# Unity-gain input levels of the resistive-load inverter

## Premises and conventions

**Circuit.** An n-channel enhancement transistor has its source at ground and its drain at the output. A resistor $R$ joins the output to the supply $V_{DD}$. Voltages are measured from ground. The operation is static, and neither the gate nor the next stage draws current.

**Driver.** With threshold $V_T>0$, transconductance parameter $k>0$ and overdrive $u=V_{in}-V_T$, the drain current is

$$
I=\begin{cases}
0, & u\le 0 \quad\text{(off)}\\[2pt]
\dfrac{k}{2}u^2, & 0<u\le V_{out} \quad\text{(saturation)}\\[6pt]
k\left(uV_{out}-\dfrac{V_{out}^2}{2}\right), & 0\le V_{out}<u \quad\text{(triode)}
\end{cases}
$$

**Levels.** $V_{IL}$ and $V_{IH}$ are the lower and upper inputs at which

$$\frac{dV_{out}}{dV_{in}}=-1 .$$

**Abbreviation.** $a=kR$, an inverse voltage.

**Condition.** $aV_{DD}>3/2$. Step 3 shows where it enters.

**Claim.**

$$
V_{IL}=V_T+\frac{1}{kR},\qquad
V_{IH}=V_T+\sqrt{\frac{8V_{DD}}{3kR}}-\frac{1}{kR}.
$$

## Step 1: saturation branch

The load carries the driver current, so $V_{DD}-V_{out}=RI$. In saturation this gives

$$V_{out}=V_{DD}-\frac{a}{2}u^2,\qquad \frac{dV_{out}}{dV_{in}}=-au .$$

The branch holds while $V_{out}\ge u$, that is, while

$$V_{DD}-\frac a2u^2-u\ge 0 .$$

The left side falls as $u$ grows. It reaches zero at the positive root

$$u_b=\frac{\sqrt{1+2aV_{DD}}-1}{a}.$$

Saturation therefore covers $0<u\le u_b$. On it the slope falls steadily from 0 to

$$-au_b=1-\sqrt{1+2aV_{DD}} .$$

## Step 2: triode branch

Current balance now reads

$$V_{DD}-V_{out}=a\left(uV_{out}-\frac{V_{out}^2}{2}\right).$$

Collect powers of $V_{out}$ and write $y=1+au$:

$$\frac a2V_{out}^2-yV_{out}+V_{DD}=0
\quad\Rightarrow\quad
V_{out}=\frac{y\pm\sqrt{y^2-2aV_{DD}}}{a}.$$

**Choice of root.** Triode operation needs $V_{out}<u=(y-1)/a$.

- The plus sign gives $V_{out}\ge y/a>u$, so it is rejected.
- The minus sign gives $V_{out}<u$ when $\sqrt{y^2-2aV_{DD}}>1$, that is, when $y>\sqrt{1+2aV_{DD}}$. This is the same as $u>u_b$.
- The two roots have positive sum $2y/a$ and positive product $2V_{DD}/a$, so the accepted root is positive.

The triode branch thus starts where saturation ends, and each input has one output:

$$V_{out}=\frac{y-\sqrt{y^2-2aV_{DD}}}{a},\qquad u>u_b .$$

**Slope.** Since $dy/dV_{in}=a$,

$$\frac{dV_{out}}{dV_{in}}=1-\frac{y}{\sqrt{y^2-2aV_{DD}}}
=1-\frac{1}{\sqrt{1-2aV_{DD}/y^2}} .$$

As $y$ grows, the last fraction falls towards 1, so the slope rises steadily towards 0. At $u=u_b$ the square root $\sqrt{y^2-2aV_{DD}}$ equals 1, and the slope is $1-\sqrt{1+2aV_{DD}}$. This matches the saturation value, so the slope is continuous at the boundary.

## Step 3: number of unity-gain points

The slope falls from 0 to its minimum at $u_b$, then rises towards 0. It crosses $-1$ once on each side of $u_b$ if the minimum lies below $-1$:

$$1-\sqrt{1+2aV_{DD}}<-1
\iff 1+2aV_{DD}>4
\iff aV_{DD}>\frac32 .$$

This is the stated condition. The lower crossing lies in saturation and the upper one in triode. Between them the gain magnitude exceeds 1; outside them it is below 1.

## Step 4: lower level

Set the saturation slope to $-1$:

$$-au=-1\ \Rightarrow\ u=\frac1a
\ \Rightarrow\ \boxed{V_{IL}=V_T+\frac{1}{kR}} .$$

The output there is

$$V_{out}(V_{IL})=V_{DD}-\frac{1}{2kR}.$$

## Step 5: upper level

Set the triode slope to $-1$:

$$\frac{y}{\sqrt{y^2-2aV_{DD}}}=2 .$$

Both sides are positive, so squaring keeps the solution set:

$$y^2=4y^2-8aV_{DD}\ \Rightarrow\ y=\sqrt{\frac{8aV_{DD}}{3}} .$$

With $u=(y-1)/a$,

$$\boxed{V_{IH}=V_T+\sqrt{\frac{8V_{DD}}{3kR}}-\frac{1}{kR}} .$$

For the output, the slope condition gives $\sqrt{y^2-2aV_{DD}}=y/2$. Hence

$$V_{out}(V_{IH})=\frac{y}{2a}=\sqrt{\frac{2V_{DD}}{3kR}} .$$

## Step 6: width of the transition region

Subtract the two levels and put $q=1/\sqrt{aV_{DD}}$:

$$\frac{V_{IH}-V_{IL}}{V_{DD}}=\sqrt{\frac83}\,q-2q^2
=\frac13-2\left(q-\frac{1}{\sqrt6}\right)^2 .$$

- At fixed $V_{DD}$ the width has its maximum, $V_{DD}/3$, at $kRV_{DD}=6$.
- For $kRV_{DD}>6$, a larger $kR$ narrows the region.
- For $kR\to\infty$ at fixed $V_{DD}$ and $V_T$, both levels tend to $V_T$.

## Step 7: noise margins

Let identical inverters drive one another. Take $V_{OH}=V_{DD}$, the output with the driver off, and let $V_{OL}$ be the output at $V_{in}=V_{DD}$. These levels reproduce each other along the chain if $V_{OL}\le V_T$, because a low input then turns the next driver off.

If $V_{IH}<V_{DD}$, the input $V_{DD}$ lies on the triode branch. Multiplying the accepted root above and below by $y+\sqrt{y^2-2aV_{DD}}$ gives

$$V_{OL}=\frac{2V_{DD}}{y_m+\sqrt{y_m^2-2kRV_{DD}}},\qquad
y_m=1+kR(V_{DD}-V_T).$$

The margins are defined as

$$NM_L=V_{IL}-V_{OL},\qquad NM_H=V_{OH}-V_{IH}.$$

## Numerical illustration: GaN MIS driver

Take a model GaN enhancement-mode MIS transistor that obeys the square law above. The supply is 6 V and the load is 2000 Ω. The threshold $V_T=$ 1.5 V and the parameter $k=$ 2 mA/V² are assumed, so the results belong to this model.

**Condition.** $kR=$ 4 V⁻¹ and $kRV_{DD}=$ 24, which exceeds 3/2.

**Levels.**

$$V_{IL}=V_T+\frac1{kR},\qquad V_{IH}=V_T+\sqrt{\frac{8V_{DD}}{3kR}}-\frac1{kR}$$

| Point | Input (V) | Output (V) | Current (mA) |
|---|---|---|---|
| $V_{IL}$ | 1.75 | 5.88 | 0.0625 |
| $V_{IH}$ | 3.25 | 1 | 2.50 |

The currents follow from $(V_{DD}-V_{out})/R$. The driver law gives the same values: the saturation form at $V_{IL}$ and the triode form at $V_{IH}$.

**Transition region.** Its width is 1.50 V, below the maximum $V_{DD}/3=$ 2 V. Since $kRV_{DD}>6$ here, a larger $kR$ would narrow it.

The two unity-gain levels separate from a common value at $R=$ 125 Ω and both fall towards $V_T$ as the load resistance grows. They are plotted against $R$ with $V_{DD}=$ 6 V, $V_T=$ 1.5 V and $k=$ 2 mA/V² held fixed. The vertical distance between the curves is the width of the transition region, which is largest at the marked load of 500 Ω.

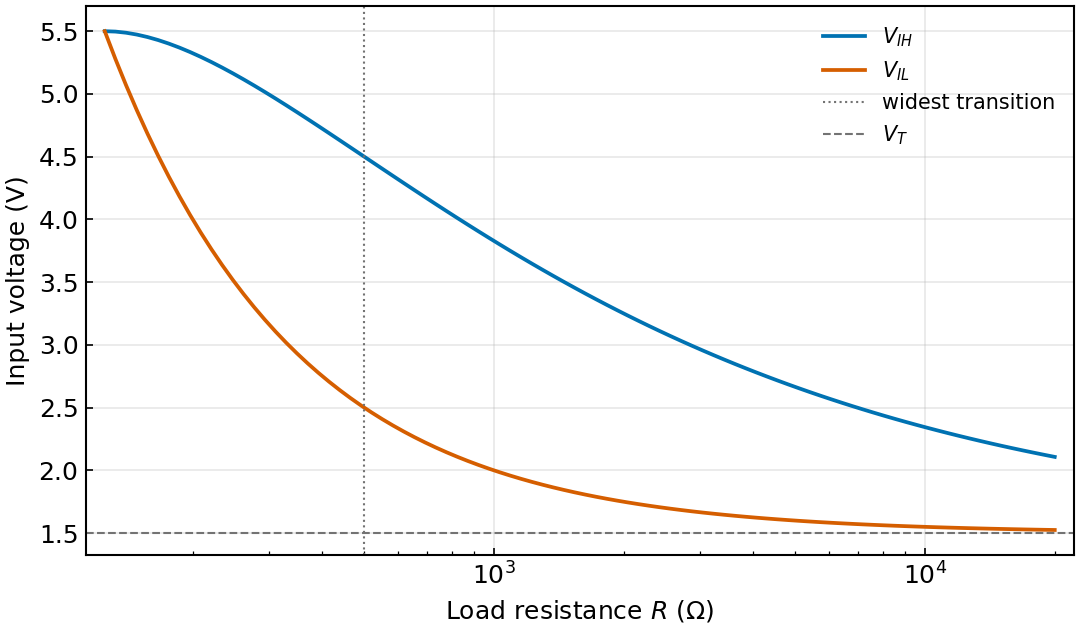

**Margins.** $V_{OL}=$ 0.327 V lies below $V_T$, and $V_{IH}$ lies below $V_{DD}$, so the conditions of Step 7 hold. The margins are

- $NM_L=$ 1.42 V,
- $NM_H=$ 2.75 V.